Equilibrium ceiling on precursor utilisation in a stirred CVD reactor

Nickel can be deposited from nickel tetracarbonyl by the reversible reaction

Ni(CO)₄(g) ⇌ Ni(s) + 4 CO(g).

When the carrier gas is carbon monoxide, the reverse reaction returns nickel to the gas. The share of the precursor that ends up as film is then limited by equilibrium as well as by kinetics. This tutorial derives both limits from one mass balance.

1. Premises and symbols

The reactor is a chamber of volume V, held at uniform temperature T and pressure P. The premises are:

(a) The gas is ideal and perfectly mixed, so the precursor concentration C in the chamber is also the concentration in the exhaust.

(b) Gas enters and leaves at the same volume flow Q, measured at the reactor's T and P.

(c) The reaction runs on a nickel-covered surface of total area A. This area includes every surface that reacts, chamber walls as well as wafers. No precursor reacts in the gas phase.

(d) The forward rate per unit area is k_s C, with one rate constant k_s (a length per time) on the whole area.

(e) The CO concentration is fixed. The reverse rate per unit area depends on temperature and CO concentration, but not on C.

The feed contains the precursor at concentration C_in. Premises (b) and (e) describe a large CO background; section 7 removes both and finds the direction of the error.

The utilisation X is the fraction of the incoming precursor that is converted into film. With equal inlet and outlet flows,

X = (Q C_in − Q C)/(Q C_in) = 1 − C/C_in.   (1)

2. The equilibrium concentration and the net rate

Let p° be the standard pressure and K° the dimensionless equilibrium constant of the reaction as written above. Pure solid nickel is assigned activity 1. At equilibrium the precursor has the partial pressure p_eq that satisfies

K° = (p_CO/p°)⁴ / (p_eq/p°).

Solving for p_eq and using the ideal gas law gives

C_eq = p_eq/(RT) = (p°/RT) (p_CO/p°)⁴ / K°.   (2)

With T and p_CO fixed, C_eq is a fixed number.

The net deposition rate per unit area is the forward rate minus the reverse rate:

r = k_s C − r_rev.

At C = C_eq the surface and the gas are in equilibrium, so r = 0 and r_rev = k_s C_eq. By premise (e), r_rev keeps this value at every other C. Therefore

r = k_s (C − C_eq).   (3)

Film grows if C > C_eq, and nickel is removed if C < C_eq.

3. The steady mass balance

In the steady state, the precursor lost between inlet and exhaust equals the precursor consumed at the surface:

Q (C_in − C) = k_s A (C − C_eq).   (4)

Divide by Q and define the Damköhler number

Da = k_s A/Q.

It is dimensionless, because k_s A is a volume per time. Equation (4) becomes

C_in − C = Da C − Da C_eq.

Collecting the terms in C gives

C = (C_in + Da C_eq)/(1 + Da).   (5)

The chamber concentration is a weighted mean of C_in and C_eq. The weights are 1/(1 + Da) and Da/(1 + Da).

Now insert equation (5) into equation (1). First,

C_in − C = [C_in (1 + Da) − C_in − Da C_eq]/(1 + Da) = Da (C_in − C_eq)/(1 + Da).

Divide by C_in and define the inlet supersaturation ratio S_in = C_in/C_eq:

X = (1 − 1/S_in) · Da/(1 + Da).   (6)

The first factor is thermodynamic. The second is the utilisation of an irreversible first-order reaction, recovered when S_in → ∞.

4. The ceiling

Take S_in > 1, the condition for the feed to deposit nickel. Subtracting C_eq from equation (5) gives

C − C_eq = (C_in − C_eq)/(1 + Da),   (7)

which is positive. The net reaction is therefore deposition on the whole area A.

For every finite positive Da, the factor Da/(1 + Da) lies between 0 and 1. Hence

0 < X < X_max, with X_max = 1 − 1/S_in.   (8)

The derivative of equation (6) at fixed S_in is

dX/dDa = X_max/(1 + Da)².

It is positive, so more area or a smaller flow raises X. It falls as Da grows, so each further step in Da buys less. As Da → ∞, X approaches X_max without reaching it.

The same conclusion holds for the residence time τ = V/Q. Since

Da = k_s (A/V) τ,

a longer τ at fixed A/V raises Da but leaves X_max unchanged. No area and no residence time lifts X above the ceiling while T, P and the feed composition stay fixed.

For S_in = 1, equation (6) gives X = 0. For S_in < 1 it gives a negative X: the gas removes nickel, and 1 − 1/S_in becomes a lower bound on X. The word "ceiling" thus belongs to S_in > 1.

Equation (6) can also be solved for the Damköhler number that a target utilisation X* requires. From X* (1 + Da) = X_max Da,

Da = X*/(X_max − X*).   (9)

The required Da grows without bound as X* approaches X_max from below. For X* > X_max the formula gives a negative Da, which no area or flow can supply.

5. Approach to the steady state

Before the steady state is reached, accumulation in the chamber must be added to the balance:

V dC/dt = Q (C_in − C) − k_s A (C − C_eq).

Let C_ss denote the steady value from equation (5). The right-hand side is linear in C, vanishes at C_ss and has slope −(Q + k_s A). Therefore

dC/dt = −[(1 + Da)/τ] (C − C_ss).

With C = C_0 at t = 0, the solution is

C(t) = C_ss + (C_0 − C_ss) exp[−(1 + Da) t/τ].   (10)

The steady state is reached from any starting concentration, with time constant τ/(1 + Da).

6. Splitting the reactor does not lift the ceiling

Divide the area A equally among N stirred chambers in series. All have the same Q, k_s and C_eq. The balance for chamber j is

Q (C_{j−1} − C_j) = k_s (A/N) (C_j − C_eq), with C_0 = C_in in this section.

Write the left-hand side as Q [(C_{j−1} − C_eq) − (C_j − C_eq)]. Then

C_j − C_eq = (C_{j−1} − C_eq)/(1 + Da/N).

Each chamber divides the excess over equilibrium by the same factor. After N chambers, the excess is (C_in − C_eq)(1 + Da/N)^(−N), and the utilisation is

X_N = (1 − 1/S_in) [1 − (1 + Da/N)^(−N)].   (11)

The first two terms of the binomial expansion of (1 + Da/N)^N are 1 + Da, and the remaining terms are not negative. So X_N is at least as large as X for one chamber with the same total area. The square bracket is still less than 1, and the ceiling is the same. In the limit N → ∞ the bracket becomes 1 − exp(−Da), the result for plug flow. Staging changes how fast the ceiling is approached, not where it lies.

What does move the ceiling is S_in. Let y_in and x_CO be the mole fractions of precursor and CO in the feed, and let the fixed CO pressure be its feed value, p_CO = x_CO P. Since C_in = y_in P/(RT), equation (2) gives

1/S_in = x_CO⁴ (P/p°)³ / (K° y_in).   (12)

At fixed temperature and feed composition, halving the pressure divides the unreachable fraction 1/S_in by 8.

7. Effect of the released CO

Each converted precursor molecule removes one gas molecule and releases four. The exhaust flow and the CO fraction therefore differ from their feed values. To find the consequence, drop premises (b) and (e). Let the feed contain precursor and CO alone, let k_s stay constant, and let Q now denote the inlet flow. X remains the converted fraction of the incoming moles.

Let F be the total molar inflow. The exhaust carries F y_in (1 − X) moles of precursor per unit time, out of a total of F (1 + 3 y_in X). The precursor mole fraction in the chamber is

y(X) = y_in (1 − X)/(1 + 3 y_in X).   (13)

The CO fraction is 1 − y(X), so the equilibrium mole fraction is

y_eq(X) = (P/p°)³ [1 − y(X)]⁴ / K°.   (14)

The conversion rate F y_in X equals k_s A (P/RT) [y(X) − y_eq(X)]. With F = Q P/(RT), this becomes

X = Da [y(X) − y_eq(X)]/y_in.   (15)

As X rises, y(X) falls and y_eq(X) rises, so the left side minus the right side increases with X. For S_in > 1 this difference is negative at X = 0, where y_eq(0) = y_in/S_in, and positive at X = 1. Equation (15) therefore has one solution, and it lies between 0 and 1.

At this solution two inequalities hold. From equation (13), y(X)/y_in < 1 − X. Because the CO fraction has risen, y_eq(X)/y_in > 1/S_in. Inserting both into equation (15) gives

X < Da (1 − X − 1/S_in), and hence X < (1 − 1/S_in) Da/(1 + Da).

The released CO and the larger exhaust flow lower the utilisation. Equation (6) becomes an upper bound, and the ceiling in equation (8) still holds.

8. Numerical illustration: nickel from Ni(CO)₄ in CO

Consider a model reactor at T = 450 K and P = 80 kPa. The feed is CO with a precursor mole fraction of 0.005. The inlet flow is 250 cm³/s at reactor conditions, the reacting area is 1000 cm² and the volume is 5000 cm³. The equilibrium constant K° = 500, for p° = 100 kPa, and the rate constant k_s = 1 cm/s are assumed. The results below belong to this model.

Step 1: concentrations. The feed contains C_in = 0.107 mol/m³ of precursor. With the CO pressure fixed at its feed value, equation (2) gives C_eq = 0.0215 mol/m³.

Step 2: ceiling. The supersaturation ratio is S_in = 4.98, so X_max = 0.799.

Step 3: utilisation. The Damköhler number is Da = 4. The kinetic factor Da/(1 + Da) is 0.800, and equation (6) gives X = 0.639.

Step 4: deposition rate. Equation (3) gives a net flux of 17.1 nmol/(cm² s). With an atomic mass of 58.693 amu, this is 10.0 mg/(m² s) of nickel. Multiplied by the area, the molar flux equals Q C_in X, as the mass balance requires.

Step 5: time scale. The residence time is 20 s, and the concentration settles with a time constant of 4 s.

Step 6: a higher target. Suppose the target is X* = 0.75. Equation (9) requires Da = 15.2, or an area of 3810 cm² at the same flow. An irreversible model, with X_max replaced by 1, would ask for 750 cm². A target of 0.85 lies above the ceiling, and no area reaches it under these conditions.

The utilisation X is plotted against the reacting area A for the reversible and the irreversible model, with T = 450 K, P = 80 kPa, y_in = 0.005, Q = 250 cm³/s, k_s = 1 cm/s and K° = 500 held fixed. The irreversible curve soon crosses the target X* = 0.75 and continues above the ceiling. The reversible curve reaches the target only at a much larger area and stays below X_max = 0.799.

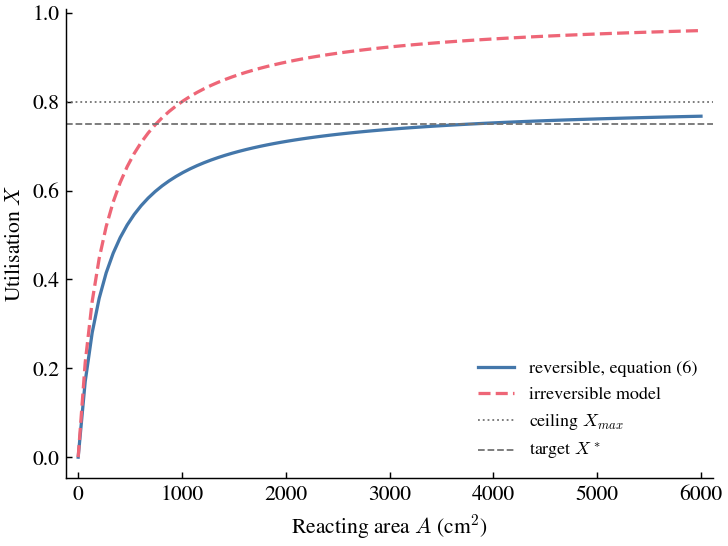

Step 7: test of the fixed background. Solving equation (15) numerically for the original area gives X = 0.635. This is lower than the value from equation (6) by 0.75 percent of that value, in the direction derived in section 7. In this model reactor, the utilisation of 0.639 from equation (6) is thus a close upper bound, and both values lie below the equilibrium ceiling of 0.799.